# Melting threshold of a pulsed surface: the square-root law and its limits

**Summary.** A flat pulse of length $t_p$ heats a half space. If the heat spreads much farther than the light penetrates, $\sqrt{Dt_p}\gg\delta$, the incident fluence that brings the surface to its melting temperature is

$$F_{\rm sq}=\frac{(T_m-T_0)\sqrt{\pi\kappa C t_p}}{2A}.$$

For $\sqrt{Dt_p}\ll\delta$ it becomes $F_0=C\delta(T_m-T_0)/A$, and for a thin insulated film it becomes $F_d=Cd(T_m-T_0)/A$. Each of these is a heat capacity per volume times a heated depth times a temperature rise, divided by the absorbed fraction. The heated depths are

- $\tfrac{\sqrt\pi}{2}\sqrt{Dt_p}$ for the long pulse,
- $\delta$ for the short pulse,
- $d$ for the film.

The crossovers lie where two of these depths are equal.

## Premises and conventions

- The solid fills $z>0$, starts at $T_0$, and loses no heat through its surface. Heat flows along $z$ only.
- The conductivity $\kappa$ and the heat capacity per volume $C$ are constants, and $D=\kappa/C$.
- The incident intensity $I$ is constant for $0<t<t_p$ and zero afterwards. The incident fluence is $F=It_p$.
- A fraction $A$ is absorbed, with heating rate per volume $q(z)=(AI/\delta)e^{-z/\delta}$. Absorbed energy becomes heat at the place and instant of absorption, and one temperature describes the solid.
- The threshold $F_{\rm th}$ is the fluence at which the highest temperature reaches $T_m$. Latent heat is not part of it. We write $\Delta T_m=T_m-T_0$.

The highest temperature occurs at the surface at the end of the pulse. To see this, differentiate the heat equation with respect to $z$. The slope $\partial T/\partial z$ obeys a diffusion equation whose source $q'(z)/C$ is negative, and it vanishes at the surface and far inside, so it never becomes positive. The surface is therefore the hottest plane. Its temperature rises during the pulse, because under constant heating the rate of rise equals the positive response to an earlier deposit. After the pulse the zero slope at $z=0$ and the non-positive slope below it give $\partial^2T/\partial z^2\le0$ there, so the surface does not warm further.

## Dimensional analysis

The heating rate contains $A$ and $I$ only as the product $AI$, so $A$ and $F_{\rm th}$ enter as the product $AF_{\rm th}$. The six quantities $AF_{\rm th},\Delta T_m,\kappa,C,t_p,\delta$ contain four independent dimensions: energy, length, time and temperature. Two dimensionless groups remain:

$$\frac{AF_{\rm th}}{C\delta\,\Delta T_m}=\Phi(s),\qquad s=\frac{\sqrt{Dt_p}}{\delta}.$$

Two limits follow up to a constant factor:

- If $\delta$ drops out, $\Phi$ must be proportional to $s$, and $AF_{\rm th}\propto\Delta T_m\sqrt{\kappa Ct_p}$. This is the square-root law.
- If $\kappa$ drops out, $\Phi$ must be constant, and $AF_{\rm th}\propto C\delta\,\Delta T_m$.

## The full scaling function

A unit energy per area deposited at depth $z$ warms the insulated surface after a time $t$ by $e^{-z^2/4Dt}/(C\sqrt{\pi Dt})$. Averaging over the absorption profile, with $z=2r\sqrt{Dt}$, gives the surface response $w/(C\delta)$, where

$$w(x)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-r^2-2xr}\,dr=e^{x^2}\,\mathrm{erfc}\,x,\qquad x=\frac{\sqrt{Dt}}{\delta}.$$

The constant intensity adds up these responses. Since $dt=2x\,dx\,\delta^2/D$,

$$\Delta T(0,t_p)=\frac{AI\delta}{\kappa}\,g(s),\qquad g(s)=\int_0^s2x\,w(x)\,dx=\frac{2s}{\sqrt\pi}-1+w(s).$$

Setting the rise equal to $\Delta T_m$ and using $F=It_p$ gives

$$F_{\rm th}=F_0\,\Phi(s),\qquad \Phi(s)=\frac{s^2}{g(s)}.$$

For $s>0$ we have $0<w<1$. The integral then gives $g<s^2$, and the closed form gives $g<2s/\sqrt\pi$. Hence $F_{\rm th}>F_0$ and $F_{\rm th}>F_{\rm sq}$: both simple laws are lower bounds.

## Long pulses, $s\gg1$

If all heat enters at the surface, the response is $1/\sqrt{\pi\kappa Ct}$, and its time integral is

$$\Delta T(0,t)=2AI\sqrt{\frac{t}{\pi\kappa C}}.$$

At $t=t_p$ this gives $F_{\rm sq}$. The correction for finite $\delta$ follows from $w\simeq1/(s\sqrt\pi)$:

$$\Phi=\frac{\sqrt\pi}{2}s+\frac{\pi}{4}+\frac{\sqrt\pi(\pi-2)}{8s}+\dots,\qquad F_{\rm th}\simeq F_{\rm sq}+\frac{\pi}{4}F_0.$$

The leading correction is a fluence that does not depend on $t_p$. A plot of $F_{\rm th}$ against $\sqrt{t_p}$ therefore approaches a straight line whose intercept is $\pi/4$ of the short-pulse threshold. The ratio of intercept to slope is $\tfrac{\sqrt\pi}{2}\,\delta/\sqrt D$, in which $A$ and $\Delta T_m$ cancel.

## Short pulses, $s\ll1$

Expanding the closed form gives $g=s^2-4s^3/(3\sqrt\pi)+\dots$, so that

$$\Phi=1+\frac{4s}{3\sqrt\pi}+\dots,\qquad F_{\rm th}\simeq F_0+\frac{8}{3\pi}F_{\rm sq}.$$

The first correction grows as $\sqrt{t_p}$.

## Regimes of each parameter

Define the local exponent $n=d\ln F_{\rm th}/d\ln t_p$. Since $s\propto\sqrt{t_p}$ and $g'=2sw$,

$$n=1-\frac{s^2w(s)}{g(s)}.$$

Its limits are $n\simeq2s/(3\sqrt\pi)$ for small $s$ and $n\simeq\tfrac12-\sqrt\pi/(4s)$ for large $s$. The form of $s$ fixes the other exponents. In the table each parameter varies while the others stay fixed, and the crossover is the value at which $F_0=F_{\rm sq}$.

| Parameter | Small value | Large value | Local exponent | Crossover |
|---|---|---|---|---|
| $t_p$ | $t_p^0$ | $t_p^{1/2}$ | $n$ | $4\delta^2/(\pi D)$ |
| $\kappa$ | $\kappa^0$ | $\kappa^{1/2}$ | $n$ | $4C\delta^2/(\pi t_p)$ |
| $C$ | $C^{1/2}$ | $C^1$ | $1-n$ | $\pi\kappa t_p/(4\delta^2)$ |
| $\delta$ | $\delta^0$ | $\delta^1$ | $1-2n$ | $\tfrac{\sqrt\pi}{2}\sqrt{Dt_p}$ |

The leading corrections are those of the two preceding sections. Small $\kappa$, large $C$ and large $\delta$ mean small $s$; the opposite changes mean large $s$. The threshold is proportional to $\Delta T_m$ and to $1/A$ in every regime.

At the crossover $s=2/\sqrt\pi$, and the full threshold is 1.91 times the common value of the two simple laws.

## Thin insulated films

Let the solid end at $z=d$ with an insulated back face, and let $A$ be the fraction absorbed in the film. First take all heat to enter at the front. With $\theta=Dt_p/d^2$, the expansion in cosine modes gives

$$F_{\rm th}=F_d\,\frac{\theta}{H(\theta)},\qquad H=\theta+\frac13-\frac{2}{\pi^2}\sum_{m=1}^{\infty}\frac{e^{-m^2\pi^2\theta}}{m^2}.$$

- **Thin film or long pulse, $\theta\gg1$:** $F_{\rm th}\simeq F_d\,[1-1/(3\theta)]$. The correction is negative because the front is hotter than the mean.
- **Thick film or short pulse, $\theta\ll1$:** the first image of the source behind the back face gives $F_{\rm th}\simeq F_{\rm sq}\,[1-\theta e^{-1/\theta}]$. The half-space law returns with an exponentially small correction.
- **Crossover:** $F_d=F_{\rm sq}$ at $d=\tfrac{\sqrt\pi}{2}\sqrt{Dt_p}$.

For an absorption profile that decreases with depth, the threshold lies between two bounds:

$$F_d\,\frac{\theta}{H(\theta)}\le F_{\rm th}\le F_d.$$

The upper bound holds because energy conservation fixes the mean temperature and the front is at least as hot as the mean. The lower bound follows from reciprocity: a deposit at depth $z$ warms the front as much as a deposit at the front warms depth $z$. That warming does not increase with $z$, so front heating gives the largest surface rise.

## Numbers: a Ge model surface and a 100 ps pulse

The conductivity is the compiled Ge value of 58 W/(m K) (Ioffe Institute; temperature not stated), held constant over the whole temperature rise. The other material parameters are assumed:

- $C$ = 1.7 × 10⁶ J/(m³ K),
- $\delta$ = 20 nm,
- $A$ = 0.5,
- $T_m$ = 1200 K.

The start temperature is 300 K. The thresholds below belong to this model.

The diffusivity is 0.341 cm²/s. In 100 ps heat spreads over $\sqrt{Dt_p}$ = 58.4 nm, so $s$ = 2.92. The crossover pulse length is 14.9 ps, and the pulse lies on its long side. The three estimates are:

- square-root law: 158 J/m²,
- square-root law plus $\tfrac{\pi}{4}F_0$: 206 J/m²,
- full formula: 211 J/m².

The square-root law alone gives 75.2 percent of the full threshold. The constant term supplies most of the difference.

| $t_p$ (ps) | $F_0$ (J/m²) | $F_{\rm sq}$ (J/m²) | $F_{\rm th}$ (J/m²) | $n$ |
|---|---|---|---|---|
| 1 | 61.2 | 15.8 | 75.0 | 0.0936 |
| 10 | 61.2 | 50.1 | 106 | 0.220 |
| 100 | 61.2 | 158 | 211 | 0.369 |
| 1000 | 61.2 | 501 | 551 | 0.454 |

At 100 ps the local exponent is below $\tfrac12$. A small relative change of $\kappa$ changes the threshold by 0.369 times that change, and a small relative change of $C$ by 0.631 times.

The crossover is wide. The short-pulse law $F_0$ supplies nine tenths of the full threshold at 0.250 ps, and the square-root law does so at 800 ps. The first fraction, $g/s^2$, is a mean of $w$ over the pulse and falls as $t_p$ grows. The second, $1-\sqrt\pi\,(1-w)/(2s)$, rises with $t_p$, because $w$ is a convex function of $s$.

The plot below shows the full threshold of the half space and the two simple laws against pulse length, with $\kappa$ = 58 W/(m K), $C$ = 1.7 × 10⁶ J/(m³ K), $\delta$ = 20 nm, $A$ = 0.5, $T_m$ = 1200 K and $T_0$ = 300 K held fixed. The full curve stays above both laws and bends gradually from the constant $F_0$ toward the rising $F_{\rm sq}$. The vertical line marks their crossing at 14.9 ps, where the full threshold is 1.91 times their common value.

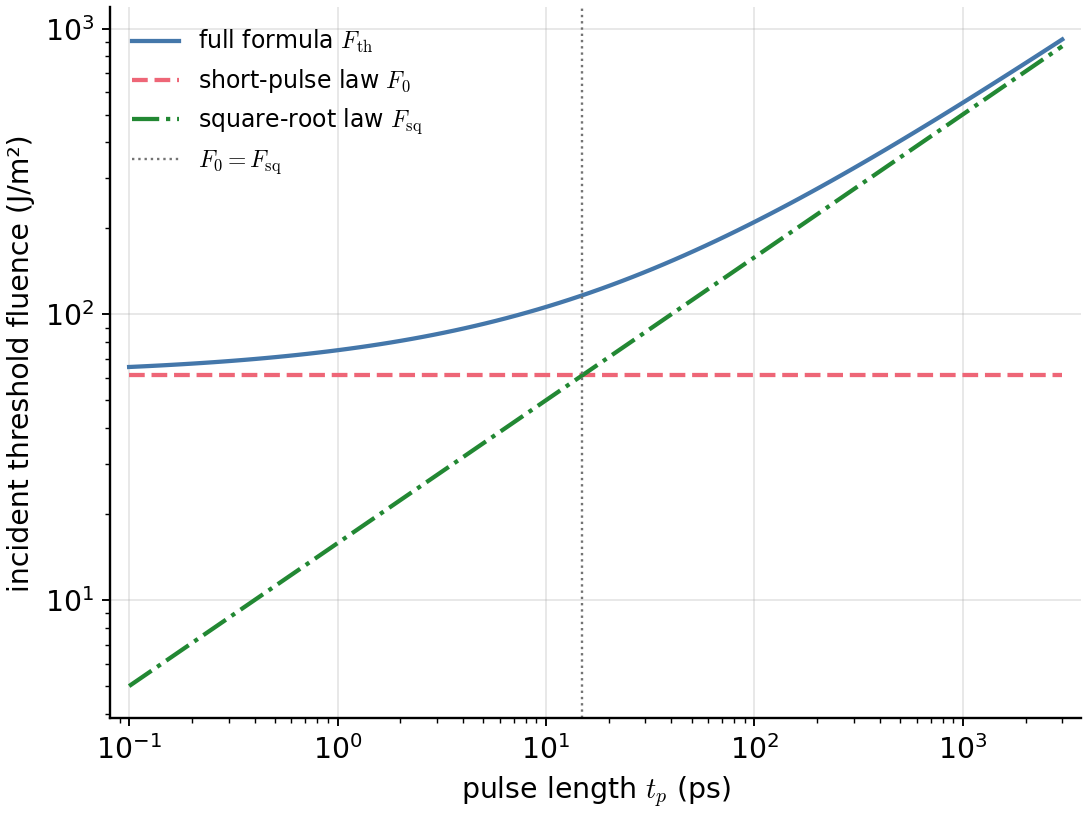

The other crossovers at 100 ps, each with the remaining parameters fixed, are $\kappa$ = 8.66 W/(m K), $C$ = 1.14 × 10⁷ J/(m³ K) and $\delta$ = 51.8 nm.

For a film of assumed thickness 30 nm with insulated faces and the same $A$, $\theta$ = 3.79. The thickness is below the crossover value of 51.8 nm. The bounds place the film threshold between 84.4 and 91.8 J/m², below the half-space threshold for the same pulse.